Problem 1. Reduce the diffusion problem to one variable.

Lecturer: A dopant enters the half-space x > 0, which is undoped at t = 0. For t > 0 the fixed surface is held at the concentration Cs. The flux is J = −D ∂C/∂x, and no dopant is created or lost in the solid, so

∂C/∂t = ∂/∂x (D ∂C/∂x), with D = Ds (C/Cs)^m.   (1)

Here Ds, Cs and m are positive constants, and the power law holds down to C = 0. We want a bounded, non-negative solution with C and J continuous for t > 0, a finite dose, and C and J tending to zero at great depth. Find an ordinary differential equation for the profile.

Solution.

Student: I could try a function of x/√t, but that would be a guess. Why should the profile have that form at early times as well as late ones?

Lecturer: If C(x, t) solves the problem, so does C(λx, λ²t) for every λ > 0, because the equation, the surface value and the initial state are unchanged. Equation (1) is the porous-medium equation, whose uniqueness theorem allows one bounded, non-negative weak solution for these data. The two functions therefore coincide. Choosing λ² = t₀/t with a fixed time t₀ shows that C depends on x/√t alone, at every t > 0. We write

C = Cs f(η), η = x/√(Ds t), f(0) = 1.

A prime will mean d/dη. Define the reduced flux q = −f^m f′, so that J = Cs √(Ds/t) q.

Student: Then ∂C/∂t = −Cs η f′/(2t) and −∂J/∂x = −Cs q′/t. Equating them gives

q′ = (η/2) f′.   (2)

Problem 2. Show that the profile falls monotonically, and express the flux through the dopant that lies deeper.

Solution.

Student: I would integrate (2) up to the front, but you have not shown that there is one.

Lecturer: Let ηf be the end of the interval next to the surface on which f > 0, and allow ηf = ∞ for now. Where f > 0, equation (2) reads q′ = −ηq/(2f^m). This is linear and homogeneous in q, so on such an interval q either vanishes throughout or keeps one sign. Since f starts at 1 and ends at 0, it falls strictly, and q > 0.

Student: There might be a buried patch of dopant beyond ηf.

Lecturer: On such a patch f would rise from zero and return to zero, so q would change sign, which we have just excluded. Hence f = 0 beyond a finite ηf, and continuity of the flux gives q(ηf) = 0. If ηf is infinite, q tends to zero by our premise. Now integrate (2) from η to ηf, by parts on the right:

q = ηf(η)/2 + I(η)/2,

where the first term is the product of η/2 and f(η), and I(η) is the integral of f from η to ηf. In compact form,

q = (f η + I)/2.   (3)

Student: You dropped the product f η at the upper limit, which may be infinite.

Lecturer: For a falling f, the integral of f from η/2 to η is at least f η/2. A finite dose makes that integral tend to zero at large η, so the product tends to zero too.

Problem 3. Prove that the front lies at a finite depth, and bound that depth from above.

Solution.

Student: Equation (3) still contains the unknown profile. How can it rule out an infinite tail?

Lecturer: Divide it by f. The ratio w = q/f is the reduced transport velocity of the dopant, since J/C = √(Ds/t) w. The definition of q and equation (3) give two expressions for it:

w = −(f^m)′/m = η/2 + I/(2f).   (4)

For η < ηf we have I > 0, so w > η/2. Integrating from the surface, where f = 1, gives

f^m < 1 − mη²/4 for 0 < η < ηf.

The right side reaches zero at η = 2/√m, and f cannot stay positive beyond that point. So ηf is finite, and the front lies at xf = ηf √(Ds t).

Student: Then I can integrate the first form of (4) over the whole profile, from f = 1 to f = 0.

Lecturer: Yes. From here on, integrals over η run from 0 to ηf. You obtain

∫ w dη = 1/m.   (5)

With w > η/2 this gives 1/m > ηf²/4, that is, ηf² < 4/m.

Problem 4. Bound the depth from below, and state both bounds in physical variables.

Solution.

Student: I doubt that there is a lower bound. D vanishes at the front, so the dopant there should be at rest, and the front could stall close to the surface.

Lecturer: Use the monotonic fall. Between η and ηf the profile lies below its value at η, so I < (ηf − η) f. Together with (4) this gives

η/2 < w < ηf/2 for 0 ≤ η < ηf.   (6)

As η approaches ηf, the two sides squeeze w to ηf/2. The dopant at the front therefore moves with the velocity (ηf/2)√(Ds/t), which equals dxf/dt. It is not at rest, because the logarithmic gradient −f′/f = w/f^m diverges as D vanishes.

Student: And the dopant behind the front is slower than the front. Putting w < ηf/2 into (5) gives 1/m < ηf²/2, so ηf² > 2/m.

Lecturer: Multiply both bounds on ηf² by Ds t:

2 Ds t/m ≤ xf² ≤ 4 Ds t/m.   (7)

Under the premises of Problem 1 this holds for every m > 0 and at all times, with strict inequalities for t > 0. For later use, define

A = m ηf²/2 = m xf²/(2 Ds t).

It depends on m alone, and (7) says that it lies between 1 and 2.

Problem 5. Narrow the bounds for large m.

Solution.

Student: Your two depths differ by a factor √2 however steep the diffusivity is. Can the same identities say more?

Lecturer: They fix the curvature of f^m and the first moment of f. Differentiate the second form of (4), using I′ = −f. The two terms 1/2 and −1/2 cancel, leaving w′ = −I f′/(2f²). Substituting I/(2f) = w − η/2 and −f′/f = w/f^m gives

f^m w′ = w (w − η/2).   (8)

By (6), w′ > 0. Since (f^m)′ = −mw, the function f^m is concave. It lies above its chord from the surface to the front, and below its tangent at the front, whose slope is −mηf/2. With y = 1 − η/ηf, these two statements read

y ≤ f^m ≤ A y.   (9)

Student: That bounds the shape, but A is still unknown.

Lecturer: The moment supplies it. Integrate (3) over the profile. On the left, q = −(f^(m+1))′/(m + 1) integrates to 1/(m + 1). On the right, integration by parts gives ∫ I dη = ∫ f η dη. Hence

∫ f η dη = 1/(m + 1).   (10)

In terms of y, the left side is ηf² times the integral of (1 − y) f from y = 0 to 1. The integral of (1 − y) y^(1/m) over that range is m²/[(m + 1)(2m + 1)]. Insert (9) and the definition of A, and abbreviate B = 1 + 1/(2m).

Student: The chord gives A/B ≤ 1, and the tangent gives 1 ≤ A^(1+1/m)/B. So

B^(m/(m+1)) ≤ A ≤ B, with B = 1 + 1/(2m).   (11)

Lecturer: The lower bound exceeds 1 for every m. The upper bound improves on A < 2 when m > 1/2.

Problem 6. Show that neither constant in (7) can be improved if it is to serve for all m > 0.

Solution.

Student: For m → ∞, equation (11) forces A → 1, so the 2 cannot be raised. But the 4 came from discarding I altogether, and I suspect that a smaller number would do.

Lecturer: Estimate what was discarded. By (5) and (8), and because f ≤ 1 and w′ > 0,

1/m − ηf²/4 = ∫ (w − η/2) dη = ∫ f^m (w′/w) dη ≤ ln[w(ηf)/w(0)].

We know that w(ηf) = ηf/2, and (4) gives w(0) = I(0)/2. Since η ≤ ηf, equation (10) implies I(0) ≥ 1/[(m + 1) ηf]. The ratio in the logarithm is thus at most (m + 1) ηf², which is below 4(m + 1)/m. Multiplying by 2m gives

0 < 2 − A < 2m ln[4(m + 1)/m].

Student: The right side tends to zero as m → 0. Then A → 2, and the 4 cannot be lowered either.

Problem 7. Apply the bounds to a very steep diffusivity.

Lecturer: Take a model dopant with the assumed exponent m = 4 and an assumed surface diffusivity Ds = 10⁻¹⁴ cm²/s. Bracket the front depth after a predeposition of 900 s, compare the bracket with a series solution, and bracket the time needed to reach 40 nm.

Solution.

Student: For m = 4, equation (7) becomes Ds t/2 ≤ xf² ≤ Ds t. With √(Ds t) = 30 nm, the model's front lies between 21.2 nm and 30 nm.

Lecturer: Now use (11) with B = 9/8. It confines A between 1.099 and 1.125, so the front lies between 22.24 nm and 22.50 nm.

Student: I would like to see a computed profile land in that interval.

Lecturer: Put f^m = A p(y). Then (4) gives w = (ηf/2) dp/dy, and (8) becomes

m p d²p/dy² + (dp/dy)(dp/dy − 1 + y) = 0.

At the front, p = 0 and dp/dy = 1, because w = ηf/2 there. At the surface f = 1, so A = 1/p(1). Insert p = y + a₂y² + a₃y³ + a₄y⁴ + … and compare the powers y, y² and y³ in turn:

a₂ = −1/[2(m + 1)],
a₃ = m/[6(2m + 1)(m + 1)²],
a₄ = a₃ (m + 3)/[4(3m + 1)(m + 1)].

Student: For m = 4 these are −0.100, 0.00296 and 7.98 × 10⁻⁵. Stopping at y⁴, I get A ≈ 1.107 and xf ≈ 22.32 nm, inside both brackets. The first moment of this profile is 0.2000, against the 1/5 required by (10). But xf marks the depth where C vanishes. Could most of the profile be a faint tail?

Lecturer: By (9), f ≥ y^(1/4), so f ≥ 1/2 wherever y ≥ 0.0625. The concentration is at least Cs/2 over at least the fraction 0.9375 of the front depth.

Student: And we never needed a value for Cs?

Lecturer: It enters through Ds. For a fixed law D(C), doubling Cs multiplies Ds by 16 and leaves A unchanged, so the front depth and all its bounds grow by a factor 4.

A = m xf²/(2 Ds t) depends on m alone, and the plot shows its series estimate through y⁴ against m, with the bounds (11), the upper one cut off at 2, and a mark at our m = 4. For small m the bracket is wide and the estimate rises toward the upper limit 2 of (7). For large m the two bounds close in on the estimate and fall with it toward the lower limit 1.

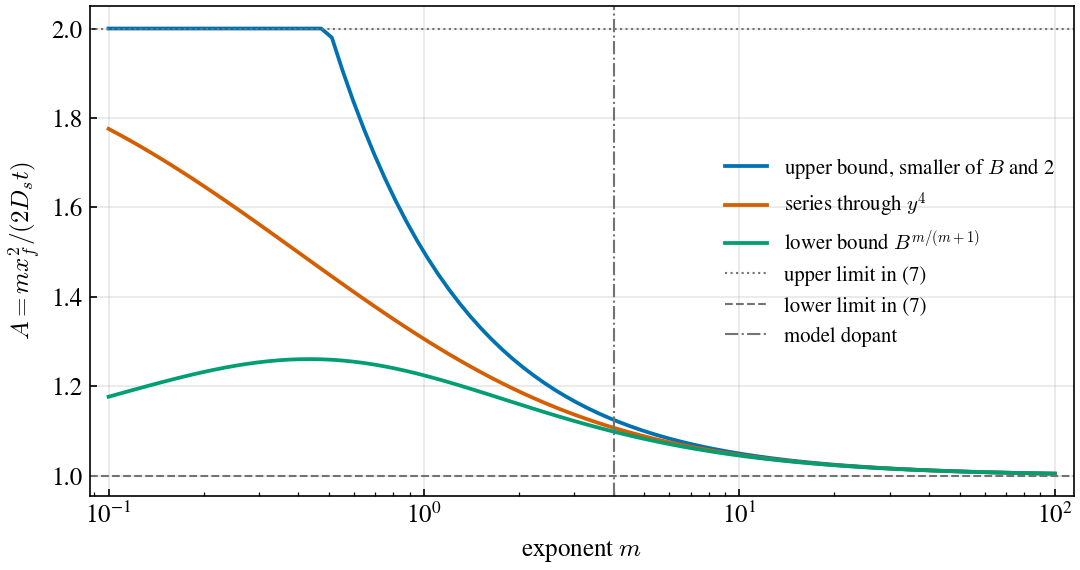

For the time, invert the definition of A to get t = m xf²/(2 Ds A). By (7), the front of the model dopant reaches 40 nm between 1600 s and 3200 s. By (11), it does so between 2840 s and 2910 s.